\section*{The $T_1$-transformed Hamiltonian of coupled cluster theory}

Coupled cluster theory writes a many-electron state as an exponential of excitation operators acting on one Slater determinant. The part $T_1$ of the exponent, which moves one electron at a time, can be absorbed into the coefficients of the Hamiltonian $H$: the operator $e^{-T_1}He^{T_1}$ is again a sum of one- and two-electron terms. We derive its coefficients, use them to bring the equations of coupled cluster with singles and doubles (CCSD) into the form of a doubles theory, and solve these equations for two electrons in a model of a double quantum dot.

\subsection*{Premises and conventions}

\textbf{Basis.} There are $M$ orthonormal spin orbitals $\phi_p$, that is, one-electron functions of position and spin. The operator $c_p^\dagger$ puts an electron into $\phi_p$, and $c_p$ removes one. These operators obey
\begin{equation}\label{eq:car}
c_pc_q^\dagger+c_q^\dagger c_p=\delta_{pq},\qquad
c_pc_q+c_qc_p=0,\qquad
c_p^\dagger c_q^\dagger+c_q^\dagger c_p^\dagger=0 .
\end{equation}
Each spin orbital is empty or filled, so the operators are matrices of finite dimension $2^M$, and their exponential series converge. The commutator is $[A,B]=AB-BA$.

\textbf{Hamiltonian.} The electrons have one-electron energies and a pair interaction:
\begin{equation}\label{eq:H}
H=\sum_{pq}h_{pq}\,c_p^\dagger c_q
+\frac12\sum_{pqrs}g_{pqrs}\,c_p^\dagger c_r^\dagger c_sc_q .
\end{equation}
Here $h_{pq}$ is the matrix of the kinetic and external potential energy. For a real, symmetric interaction $v$, the two-electron integrals are
\begin{equation}\label{eq:g}
g_{pqrs}=\iint\phi_p^*(1)\phi_q(1)\,v(1,2)\,\phi_r^*(2)\phi_s(2)\,d1\,d2 ,
\end{equation}
where $1$ and $2$ stand for the position and spin of the two electrons. In this ordering $p$ and $r$ are creation indices, and $q$ and $s$ are annihilation indices. Relabelling the electrons gives $g_{pqrs}=g_{rspq}$. Hermiticity is expressed by $h_{pq}=h_{qp}^*$ and $g_{pqrs}=g_{qpsr}^*$. A term with $k$ creation and $k$ annihilation operators has \emph{particle rank} $k$, so $H$ consists of terms of ranks one and two.

\textbf{Reference.} The determinant $|\Phi\rangle=c_1^\dagger\cdots c_N^\dagger|\mathrm{vac}\rangle$ is made from the empty state by filling $N$ of the spin orbitals. These are called occupied and carry the indices $i,j,k$. The other $M-N$ are called virtual and carry $a,b,d$. The indices $p,q,r,s$ run over both sets. The orbitals need not solve the Hartree--Fock equations. The \emph{excitation level} of a determinant is the number of its electrons in virtual orbitals. The determinants of levels one and two, the singles and doubles, are
\begin{equation}
|\Phi_i^a\rangle=c_a^\dagger c_i|\Phi\rangle,\qquad
|\Phi_{ij}^{ab}\rangle=c_a^\dagger c_b^\dagger c_jc_i|\Phi\rangle .
\end{equation}

\textbf{Cluster operators.} The CCSD state is $|\Psi\rangle=e^{T_1+T_2}|\Phi\rangle$, with
\begin{equation}\label{eq:T}
T_1=\sum_{ia}t_{ai}\,c_a^\dagger c_i,\qquad
T_2=\frac14\sum_{ijab}t_{ij}^{ab}\,c_a^\dagger c_b^\dagger c_jc_i .
\end{equation}
The numbers $t_{ai}$ and $t_{ij}^{ab}$ are the amplitudes. The doubles amplitudes change sign when $i$ and $j$, or $a$ and $b$, are exchanged. Steps 1 to 4 hold for arbitrary values of the singles amplitudes, with no assumption that they are small.

\subsection*{Step 1: the singles amplitudes form a nilpotent matrix}

Collect the singles amplitudes in an $M\times M$ matrix $t$. Its element $t_{pq}$ is the amplitude when $p$ is virtual and $q$ is occupied, and zero otherwise. With the occupied orbitals listed first,
\begin{equation}
t=\begin{pmatrix}0&0\\ (t_{ai})&0\end{pmatrix},\qquad
T_1=\sum_{rs}t_{rs}\,c_r^\dagger c_s .
\end{equation}
A nonzero term of $(t^2)_{pq}=\sum_r t_{pr}t_{rq}$ would need $r$ to be occupied in the first factor and virtual in the second. No orbital is both, so $t^2=0$. We define two matrices,
\begin{equation}\label{eq:LR}
L=1-t,\qquad R=1+t,\qquad LR=RL=1-t^2=1 .
\end{equation}
They are inverses of each other for any amplitudes.

\subsection*{Step 2: transforming one operator}

For finite matrices $A$ and $B$, the Baker--Campbell--Hausdorff expansion reads
\begin{equation}\label{eq:bch}
e^{-A}Be^{A}=B+[B,A]+\frac1{2!}[[B,A],A]+\cdots .
\end{equation}
To use it with $A=T_1$, we need the commutators of $c_p^\dagger$ and $c_p$ with a pair $c_r^\dagger c_s$. Applying \eqref{eq:car} twice in each line gives
\begin{equation}
\begin{aligned}
c_r^\dagger c_sc_p^\dagger&=\delta_{sp}c_r^\dagger-c_r^\dagger c_p^\dagger c_s
=\delta_{sp}c_r^\dagger+c_p^\dagger c_r^\dagger c_s,\\
c_pc_r^\dagger c_s&=\delta_{pr}c_s-c_r^\dagger c_pc_s
=\delta_{pr}c_s+c_r^\dagger c_sc_p .
\end{aligned}
\end{equation}
Hence $[c_p^\dagger,c_r^\dagger c_s]=-\delta_{sp}c_r^\dagger$ and $[c_p,c_r^\dagger c_s]=\delta_{pr}c_s$. Multiplying by $t_{rs}$ and summing over $r$ and $s$, we obtain
\begin{equation}\label{eq:comm}
[c_p^\dagger,T_1]=-\sum_r c_r^\dagger\,t_{rp},\qquad
[c_p,T_1]=\sum_s t_{ps}\,c_s .
\end{equation}
Each commutator turns one operator into a linear combination of operators of the same kind. Commuting once more brings in a second factor of $t$:
\begin{equation}
[[c_p^\dagger,T_1],T_1]=\sum_r c_r^\dagger\,(t^2)_{rp}=0,\qquad
[[c_p,T_1],T_1]=\sum_s(t^2)_{ps}\,c_s=0 .
\end{equation}
The higher commutators are built on these and vanish as well. The series \eqref{eq:bch} therefore stops after its second term:
\begin{equation}\label{eq:ops}
e^{-T_1}c_p^\dagger e^{T_1}=\sum_r c_r^\dagger\,L_{rp},\qquad
e^{-T_1}c_p\,e^{T_1}=\sum_s R_{ps}\,c_s .
\end{equation}
In words, $c_i^\dagger$ becomes $c_i^\dagger-\sum_a t_{ai}c_a^\dagger$ and $c_a$ becomes $c_a+\sum_i t_{ai}c_i$, while $c_a^\dagger$ and $c_i$ stay as they are.

\subsection*{Step 3: transforming the Hamiltonian}

Define $\tilde H=e^{-T_1}He^{T_1}$. Inserting $e^{T_1}e^{-T_1}=1$ between neighbouring factors shows that the transform of a product is the product of the transforms. For the one-electron part of \eqref{eq:H}, equation \eqref{eq:ops} then gives
\begin{equation}
\sum_{p'q'}h_{p'q'}\Big(\sum_p c_p^\dagger L_{pp'}\Big)\Big(\sum_q R_{q'q}c_q\Big)
=\sum_{pq}(LhR)_{pq}\,c_p^\dagger c_q .
\end{equation}
In the two-electron part, each of the four operators is replaced in the same way:
\begin{equation}
e^{-T_1}c_{p'}^\dagger c_{r'}^\dagger c_{s'}c_{q'}e^{T_1}
=\sum_{pqrs}L_{pp'}L_{rr'}R_{s's}R_{q'q}\;c_p^\dagger c_r^\dagger c_sc_q .
\end{equation}
The creation operators still stand to the left of the annihilation operators, so no reordering is needed and no further terms arise. Multiplying by $g_{p'q'r's'}/2$ and summing over the primed indices yields the central result,
\begin{equation}\label{eq:Ht}
\tilde H=\sum_{pq}\tilde h_{pq}\,c_p^\dagger c_q
+\frac12\sum_{pqrs}\tilde g_{pqrs}\,c_p^\dagger c_r^\dagger c_sc_q ,
\end{equation}
with the transformed, or \emph{dressed}, integrals
\begin{equation}\label{eq:dressed}
\begin{aligned}
\tilde h&=(1-t)\,h\,(1+t),\\
\tilde g_{pqrs}&=\sum_{p'q'r's'}L_{pp'}L_{rr'}\;g_{p'q'r's'}\;R_{q'q}R_{s's}.
\end{aligned}
\end{equation}
Each creation index is multiplied from the left by $1-t$, and each annihilation index from the right by $1+t$. The one-electron part goes into a one-electron part and the two-electron part into a two-electron part. Since the transformation is invertible, neither can be turned into zero, and $\tilde H$ has the same particle rank as $H$.

The argument rests on \eqref{eq:comm}, where one operator goes into one operator. For $T_2$ the same anticommutation rules give
\begin{equation}
[c_k^\dagger,T_2]=-\frac12\sum_{jab}t_{kj}^{ab}\,c_a^\dagger c_b^\dagger c_j ,
\end{equation}
which has three operators in place of one. The transformation with $T_2$ is therefore not a linear substitution of the form \eqref{eq:ops}, and we keep $T_2$ as an explicit operator.

\subsection*{Step 4: properties of the dressed integrals}

\textbf{Which indices change.} The occupied rows and the virtual columns of $t$ are zero, so $L_{ip}=\delta_{ip}$ and $R_{qa}=\delta_{qa}$. An index of an integral is thus dressed if it is a virtual creation index or an occupied annihilation index. For the four blocks of $\tilde h$ this means
\begin{equation}\label{eq:blocks}
\begin{aligned}
\tilde h_{ia}&=h_{ia},\\
\tilde h_{ij}&=h_{ij}+\sum_b h_{ib}t_{bj},\qquad
\tilde h_{ab}=h_{ab}-\sum_j t_{aj}h_{jb},\\
\tilde h_{ai}&=h_{ai}+\sum_b h_{ab}t_{bi}-\sum_j t_{aj}h_{ji}
-\sum_{jb}t_{aj}h_{jb}t_{bi}.
\end{aligned}
\end{equation}
Likewise $\tilde g_{iajb}=g_{iajb}$, whereas in $\tilde g_{aibj}$ all four indices are dressed. Each dressed index supplies at most one factor of $t$, so $\tilde H$ is a polynomial of degree at most four in the singles amplitudes.

\textbf{Symmetry.} In \eqref{eq:dressed} the index pairs $(p,q)$ and $(r,s)$ are treated alike, so $\tilde g_{pqrs}=\tilde g_{rspq}$ still holds. The Hermitian symmetry is in general lost: by \eqref{eq:blocks}, $\tilde h_{ai}$ depends on the amplitudes and $\tilde h_{ia}$ does not. The same is true of $\tilde g_{aibj}$ and $\tilde g_{iajb}$. Each member of such a pair must be computed separately.

\textbf{Spectrum.} If $H|\psi\rangle=E|\psi\rangle$, then $\tilde H e^{-T_1}|\psi\rangle=Ee^{-T_1}|\psi\rangle$, and the converse follows by multiplying with $e^{T_1}$. Thus $\tilde H$ has the same real eigenvalues as $H$, whether or not it is Hermitian.

\textbf{Two sets of orbitals.} Define ket orbitals $\chi_q$ and bra orbitals $\bar\chi_p$ by
\begin{equation}\label{eq:chi}
\chi_q=\sum_{q'}\phi_{q'}R_{q'q},\qquad
\bar\chi_p=\sum_{p'}L_{pp'}\phi_{p'}^* .
\end{equation}
The integrals are linear in each orbital, so the dressed integrals are the original ones with $\bar\chi$ in place of $\phi^*$ and $\chi$ in place of $\phi$. The two sets are biorthogonal: $\int\bar\chi_p\chi_q=(LR)_{pq}=\delta_{pq}$. Changing the sign of $t$ in \eqref{eq:ops} and using $T_1|\mathrm{vac}\rangle=0$ gives
\begin{equation}
e^{T_1}|\Phi\rangle=\prod_{i=1}^N\Big(c_i^\dagger+\sum_a t_{ai}c_a^\dagger\Big)|\mathrm{vac}\rangle .
\end{equation}
This is the single determinant of the occupied ket orbitals. The action of $e^{T_1}$ on the reference is therefore a change of the occupied orbitals.

\textbf{Operation count.} The sums in \eqref{eq:dressed} can be done one index at a time. For the first index, $g_{aqrs}$ is replaced by $g_{aqrs}-\sum_i t_{ai}g_{iqrs}$, which takes $N(M-N)M^3$ multiplications. Each of the other three indices takes the same number, so $4N(M-N)M^3$ multiplications suffice for the whole array.

\subsection*{Step 5: CCSD as a doubles theory}

Insert $|\Psi\rangle$ into the Schr\"odinger equation and multiply from the left by $e^{-T_1-T_2}$. CCSD is defined by requiring the result to hold in projection on the reference, the singles and the doubles:
\begin{equation}\label{eq:cc}
E=\langle\Phi|\bar H|\Phi\rangle,\qquad
0=\langle\Phi_i^a|\bar H|\Phi\rangle,\qquad
0=\langle\Phi_{ij}^{ab}|\bar H|\Phi\rangle ,
\end{equation}
where $\bar H=e^{-T_1-T_2}He^{T_1+T_2}$. There is one equation for the energy and one for each independent amplitude.

Both cluster operators are built from the operators $c_a^\dagger$ and $c_i$. These all anticommute with one another by \eqref{eq:car}, because a virtual index never equals an occupied one. Each term of $T_1$ and $T_2$ has an even number of them, so $[T_1,T_2]=0$. The exponential then factorises, and
\begin{equation}\label{eq:Hbar}
\bar H=e^{-T_2}e^{-T_1}He^{T_1}e^{T_2}=e^{-T_2}\tilde He^{T_2}.
\end{equation}

The remaining exponentials are cut off by counting excitation levels. Acting to the right, $T_2$ raises the level by two. Acting to the left, it lowers the level by two, and there are no levels below zero. Hence $\langle\Phi|T_2=0$ and $\langle\Phi_i^a|T_2=0$, while
\begin{equation}
\langle\Phi_{ij}^{ab}|e^{-T_2}=\langle\Phi_{ij}^{ab}|-t_{ij}^{ab}\langle\Phi| .
\end{equation}
On the right, $T_2^n|\Phi\rangle$ has level $2n$. By \eqref{eq:Ht}, $\tilde H$ moves at most two electrons and so lowers the level by at most two. The projections on levels zero and one therefore receive contributions from $n\le1$, and the projection on level two from $n\le2$. Equations \eqref{eq:cc} become
\begin{equation}\label{eq:E}
E=\langle\Phi|\tilde H(1+T_2)|\Phi\rangle ,
\end{equation}
\begin{equation}\label{eq:S}
0=\langle\Phi_i^a|\tilde H(1+T_2)|\Phi\rangle ,
\end{equation}
\begin{equation}\label{eq:D}
0=\langle\Phi_{ij}^{ab}|\tilde H\big(1+T_2+\tfrac12T_2^2\big)|\Phi\rangle-t_{ij}^{ab}E .
\end{equation}

Coupled cluster with doubles alone (CCD) is defined by setting $T_1=0$ and dropping the projection on the singles. Its equations are \eqref{eq:E} and \eqref{eq:D} with $H$ in place of $\tilde H$. Consequently, \emph{the CCSD energy and doubles equations are those of CCD, evaluated with the dressed integrals}. An explicit CCD formula carries over provided that it uses neither the Hartree--Fock conditions nor any symmetry of the integrals other than $g_{pqrs}=g_{rspq}$. The singles equation \eqref{eq:S} remains as the condition that fixes $t$. At fixed $t$ it is linear in the doubles amplitudes, and \eqref{eq:D} is quadratic in them, since $E$ is linear.

\subsection*{Step 6: the energy and singles equations in integrals}

The operators $c_a$ and $c_i^\dagger$ give zero on $|\Phi\rangle$. Let braces denote normal order, in which these operators are moved to the right and the sign of the permutation is attached. Wick's theorem follows from \eqref{eq:car} and makes no use of Hermiticity, so it applies to \eqref{eq:Ht}. The contraction of $c_p^\dagger$ with a $c_q$ to its right is $\delta_{pq}$ for occupied orbitals and zero otherwise. Using $\tilde g_{pqrs}=\tilde g_{rspq}$ to combine equal terms, we find
\begin{equation}\label{eq:wick}
\tilde H=\tilde E_0+\sum_{pq}\tilde f_{pq}\{c_p^\dagger c_q\}
+\frac12\sum_{pqrs}\tilde g_{pqrs}\{c_p^\dagger c_r^\dagger c_sc_q\},
\end{equation}
where the dressed reference energy and the dressed Fock matrix are
\begin{equation}
\tilde E_0=\sum_i\tilde h_{ii}+\frac12\sum_{ij}(\tilde g_{iijj}-\tilde g_{ijji}),\qquad
\tilde f_{pq}=\tilde h_{pq}+\sum_j(\tilde g_{pqjj}-\tilde g_{pjjq}).
\end{equation}
Let $E_0$ and $f$ be the same expressions in the undressed integrals. In $\tilde E_0$ the creation indices are occupied and stay unchanged, while each annihilation index is transformed with $R_{qi}=\delta_{qi}+t_{qi}$. Multiplying out gives
\begin{equation}\label{eq:E0}
\tilde E_0=E_0+\sum_{ia}f_{ia}t_{ai}
+\frac12\sum_{ijab}(g_{iajb}-g_{ibja})\,t_{ai}t_{bj}.
\end{equation}

In \eqref{eq:E} and \eqref{eq:S}, the state $T_2|\Phi\rangle$ must be lowered by two levels and by one level, respectively. A term changes the level by its number of virtual creation operators minus its number of virtual annihilation operators. The required parts of \eqref{eq:wick} are thus
\begin{equation}
\begin{aligned}
\tilde H_{-2}&=\frac12\sum_{ijab}g_{iajb}\,c_i^\dagger c_j^\dagger c_bc_a,\\
\tilde H_{-1}&=\sum_{jb}\tilde f_{jb}\,c_j^\dagger c_b
+\sum_{jabd}\tilde g_{abjd}\,c_a^\dagger c_j^\dagger c_dc_b
-\sum_{ijkb}\tilde g_{jikb}\,c_ic_j^\dagger c_k^\dagger c_b .
\end{aligned}
\end{equation}
In $\tilde H_{-1}$ each two-electron term occurs twice, which cancels the factor $1/2$. The minus sign comes from moving $c_i$ past three operators. Anticommuting $c_b$ through $T_2$ gives $c_bT_2|\Phi\rangle=\frac12\sum_{ija}t_{ij}^{ba}c_a^\dagger c_jc_i|\Phi\rangle$. Moving the other operators to the right in the same way yields
\begin{equation}
\begin{aligned}
c_j^\dagger c_bT_2|\Phi\rangle&=\sum_{ia}t_{ij}^{ab}|\Phi_i^a\rangle, &
c_j^\dagger c_dc_bT_2|\Phi\rangle&=\sum_i t_{ij}^{bd}c_i|\Phi\rangle,\\
c_j^\dagger c_k^\dagger c_bT_2|\Phi\rangle&=-\sum_a t_{jk}^{ab}c_a^\dagger|\Phi\rangle, &
c_i^\dagger c_j^\dagger c_bc_aT_2|\Phi\rangle&=t_{ij}^{ab}|\Phi\rangle .
\end{aligned}
\end{equation}
Together with $\langle\Phi_i^a|\tilde H|\Phi\rangle=\tilde f_{ai}$ and $c_ic_a^\dagger=-c_a^\dagger c_i$, these relations turn \eqref{eq:E} and \eqref{eq:S} into
\begin{equation}\label{eq:Eint}
E=\tilde E_0+\frac12\sum_{ijab}g_{iajb}\,t_{ij}^{ab},
\end{equation}
\begin{equation}\label{eq:Sint}
0=\tilde f_{ai}+\sum_{jb}\tilde f_{jb}\,t_{ij}^{ab}
+\sum_{jbd}\tilde g_{abjd}\,t_{ij}^{bd}
-\sum_{jkb}\tilde g_{jikb}\,t_{jk}^{ab}.
\end{equation}
The singles amplitudes enter both equations through the dressed quantities. Under the premises stated, \eqref{eq:D}, \eqref{eq:Eint} and \eqref{eq:Sint} are equivalent to the CCSD equations \eqref{eq:cc}, since no term has been dropped.

\subsection*{Illustration: a detuned double quantum dot}

\textbf{Model.} Take two tunnel-coupled semiconductor quantum dots $A$ and $B$, each with one spatial orbital, holding two electrons in total. We model them by the asymmetric Hubbard dimer,
\begin{equation}
H=-J\sum_\sigma(c_{A\sigma}^\dagger c_{B\sigma}+c_{B\sigma}^\dagger c_{A\sigma})
-\frac\Delta2(n_A-n_B)+U\sum_{\mu=A,B}n_{\mu\uparrow}n_{\mu\downarrow}.
\end{equation}
Here $n_{\mu\sigma}=c_{\mu\sigma}^\dagger c_{\mu\sigma}$ counts electrons of spin $\sigma$ in dot $\mu$, and $n_\mu$ is its sum over spin. The tunnel coupling is $J>0$, and $U>0$ is the energy cost of putting both electrons in one dot. The detuning $\Delta>0$ is the amount by which a gate lowers the level of $A$ relative to that of $B$.

We use the orbitals $\phi_0=(\phi_A+\phi_B)/\sqrt2$ and $\phi_1=(\phi_A-\phi_B)/\sqrt2$, and put both electrons into $\phi_0$ to form the reference. From here on, the indices $0$ and $1$ label spatial orbitals, and spin is conserved within each index pair $(p,q)$ and $(r,s)$. For a singlet, a state of zero total spin, we take
\begin{equation}
T_1=x\sum_\sigma c_{1\sigma}^\dagger c_{0\sigma},\qquad
T_2=\tau\,c_{1\uparrow}^\dagger c_{1\downarrow}^\dagger c_{0\downarrow}c_{0\uparrow},
\end{equation}
with two real amplitudes $x$ and $\tau$.

\textbf{Dressed integrals.} For either spin,
\begin{equation}
h=\begin{pmatrix}-J&-\Delta/2\\-\Delta/2&J\end{pmatrix},\qquad
t=\begin{pmatrix}0&0\\x&0\end{pmatrix},
\end{equation}
and \eqref{eq:dressed} gives
\begin{equation}\label{eq:hd}
\tilde h=\begin{pmatrix}-J-\Delta x/2&-\Delta/2\\
2Jx-\Delta(1-x^2)/2&J+\Delta x/2\end{pmatrix}.
\end{equation}
The orbitals \eqref{eq:chi} have the following components on the dots $(A,B)$:
\begin{equation}
\chi_0=\frac{(1+x,\,1-x)}{\sqrt2},\quad
\chi_1=\frac{(1,\,-1)}{\sqrt2},\quad
\bar\chi_0=\frac{(1,\,1)}{\sqrt2},\quad
\bar\chi_1=\frac{(1-x,\,-1-x)}{\sqrt2}.
\end{equation}
The interaction acts within a dot, so $\tilde g_{pqrs}=U\sum_\mu\bar\chi_p(\mu)\chi_q(\mu)\bar\chi_r(\mu)\chi_s(\mu)$. This product is fixed by the two sums $m=p+r$ and $n=q+s$. Writing it as $G_{mn}$, we have
\begin{equation}
G_{mn}=\frac U4\Big[(1-x)^m(1+x)^{2-n}+(-1)^{m+n}(1+x)^m(1-x)^{2-n}\Big],
\end{equation}
or, with rows $m=0,1,2$ and columns $n=0,1,2$,
\begin{equation}\label{eq:G}
G=\frac U2\begin{pmatrix}
1+x^2&x&1\\
x(1-x^2)&1-x^2&-x\\
(1-x^2)^2&-x(1-x^2)&1+x^2
\end{pmatrix}.
\end{equation}
As found in Step 4, $G_{02}=\tilde g_{0101}$ is unchanged, while its partner $G_{20}=\tilde g_{1010}$ is of degree four in $x$.

\textbf{Equations.} Let $|pr\rangle=c_{p\uparrow}^\dagger c_{r\downarrow}^\dagger|\mathrm{vac}\rangle$. From \eqref{eq:Ht},
\begin{equation}
\langle pr|\tilde H|qs\rangle=\tilde h_{pq}\delta_{rs}+\delta_{pq}\tilde h_{rs}+\tilde g_{pqrs}.
\end{equation}
The operators $H$, $T_1$ and $T_2$ conserve total spin, so projections on triplet states vanish identically. The singlet space is spanned by $|\Phi\rangle=|00\rangle$, $|S\rangle=(|10\rangle+|01\rangle)/\sqrt2$ and $|D\rangle=|11\rangle$. In this basis,
\begin{equation}\label{eq:H3}
\tilde H=\begin{pmatrix}
2\tilde h_{00}+G_{00}&\sqrt2(\tilde h_{01}+G_{01})&G_{02}\\
\sqrt2(\tilde h_{10}+G_{10})&\tilde h_{00}+\tilde h_{11}+2G_{11}&\sqrt2(\tilde h_{01}+G_{12})\\
G_{20}&\sqrt2(\tilde h_{10}+G_{21})&2\tilde h_{11}+G_{22}
\end{pmatrix}.
\end{equation}
Here $T_2|\Phi\rangle=\tau|D\rangle$ and $T_2^2|\Phi\rangle=0$. Equations \eqref{eq:E}, \eqref{eq:S} and \eqref{eq:D} are then the three rows of the statement that $(1,0,\tau)$ is an eigenvector of \eqref{eq:H3} with eigenvalue $E$. By Step 4, a CCSD solution of this model therefore gives an eigenvalue of $H$. Inserting \eqref{eq:hd} and \eqref{eq:G}, multiplying the second row by $\sqrt2$ and eliminating $E$ from the third, we obtain
\begin{equation}\label{eq:dE}
E=-2J-\Delta x+\frac U2(1+x^2)+\frac U2\tau ,
\end{equation}
\begin{equation}\label{eq:dS}
0=4Jx-(1-x^2)(\Delta-Ux)-\tau(\Delta+Ux),
\end{equation}
\begin{equation}\label{eq:dD}
0=\frac U2(1-x^2)^2+(4J+2\Delta x)\tau-\frac U2\tau^2 .
\end{equation}
At fixed $x$, the doubles equation \eqref{eq:dD} is a quadratic. The energy \eqref{eq:dE} increases with $\tau$, so the root of lower energy is
\begin{equation}\label{eq:tau}
\tau(x)=\frac{4J+2\Delta x-\sqrt{(4J+2\Delta x)^2+U^2(1-x^2)^2}}{U}.
\end{equation}
Let $F(x)$ be the right side of \eqref{eq:dS} with $\tau(x)$ inserted. Because $\sqrt{16J^2+U^2}<4J+U$, we have $\tau(0)>-1$, and so $F(0)=-\Delta[1+\tau(0)]<0$. At the other end, $\tau(1)=0$ and $F(1)=4J>0$. The function $F$ is continuous, so it has a zero between $0$ and $1$, which bisection locates.

\textbf{Numbers.} We assume the model parameters $J=1$~meV, $U=5$~meV and $\Delta=4$~meV; the results below belong to this model. Solving $F(x)=0$ gives
\begin{equation}
x=0.2360,\qquad \tau=-0.3319.
\end{equation}
The dressed one-electron couplings are $\tilde h_{01}=-2.000$~meV and $\tilde h_{10}=-1.417$~meV, and the matrix \eqref{eq:H3} is
\begin{equation}
\tilde H=\begin{pmatrix}
-0.305&-1.994&2.500\\
-1.216&4.722&-3.663\\
2.229&-2.791&5.583
\end{pmatrix}\ \mathrm{meV},
\end{equation}
which is not symmetric. The dressing moves the reference energy from $E_0=0.5000$~meV to $\tilde E_0=-0.3047$~meV. The doubles add $U\tau/2=-0.8296$~meV, for a total of $E=-1.1344$~meV.

For an independent check, write the original Hamiltonian in the singlet states of the dots: both electrons in $A$, one in each dot, and both in $B$. This gives
\begin{equation}
H=\begin{pmatrix}
U-\Delta&-\sqrt2J&0\\
-\sqrt2J&0&-\sqrt2J\\
0&-\sqrt2J&U+\Delta
\end{pmatrix},
\end{equation}
with eigenvalues $-1.1344$, $1.9117$ and $9.2227$~meV. The CCSD energy equals the lowest of them.

In \eqref{eq:dE} and \eqref{eq:dD} the detuning occurs through the product $\Delta x$. CCD with the undressed integrals of this reference, which is the case $x=0$, therefore gives an energy independent of the detuning:
\begin{equation}
E_{\mathrm{CCD}}=\frac12\Big(U-\sqrt{U^2+16J^2}\Big)=-0.7016\ \mathrm{meV}.
\end{equation}
This lies $0.4328$~meV above the lowest singlet level. The same energy and doubles equations, evaluated with the dressed integrals at the $x$ fixed by the singles equation, remove this difference.

The gap between the dressed reference energy $\tilde E_0$ and the CCSD energy $E$ narrows as the detuning grows, as the figure shows for $J=1$~meV and $U=5$~meV. This gap is the size of the doubles contribution $U\tau/2$, so well beyond $\Delta=U$ the dressing alone gives nearly the whole energy. The constant $E_{\mathrm{CCD}}$ agrees with $E$, which is the exact lowest singlet level, only as $\Delta\to0$.

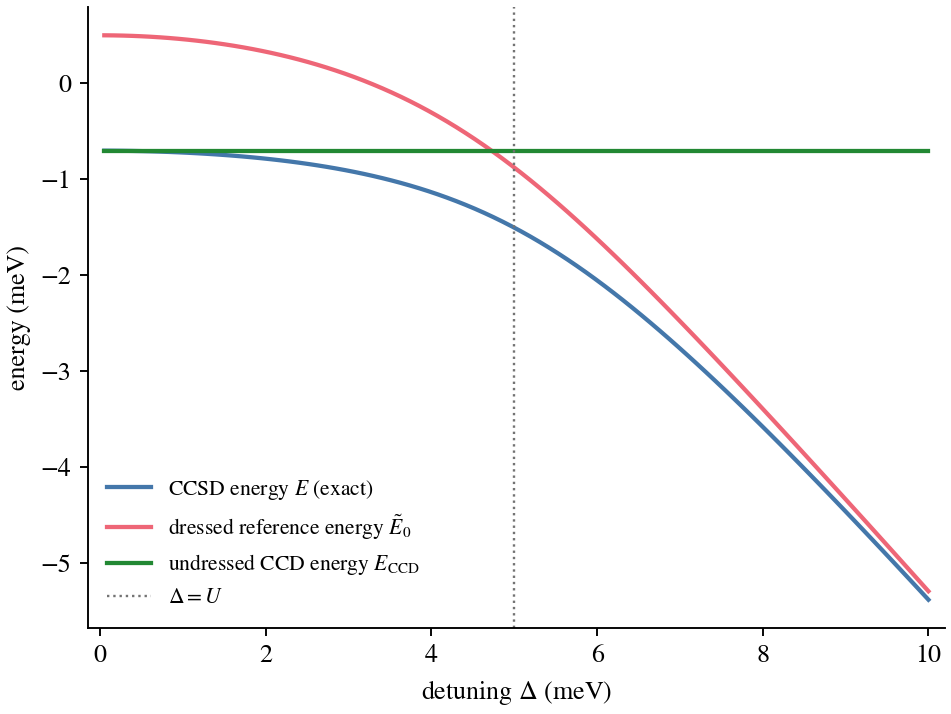

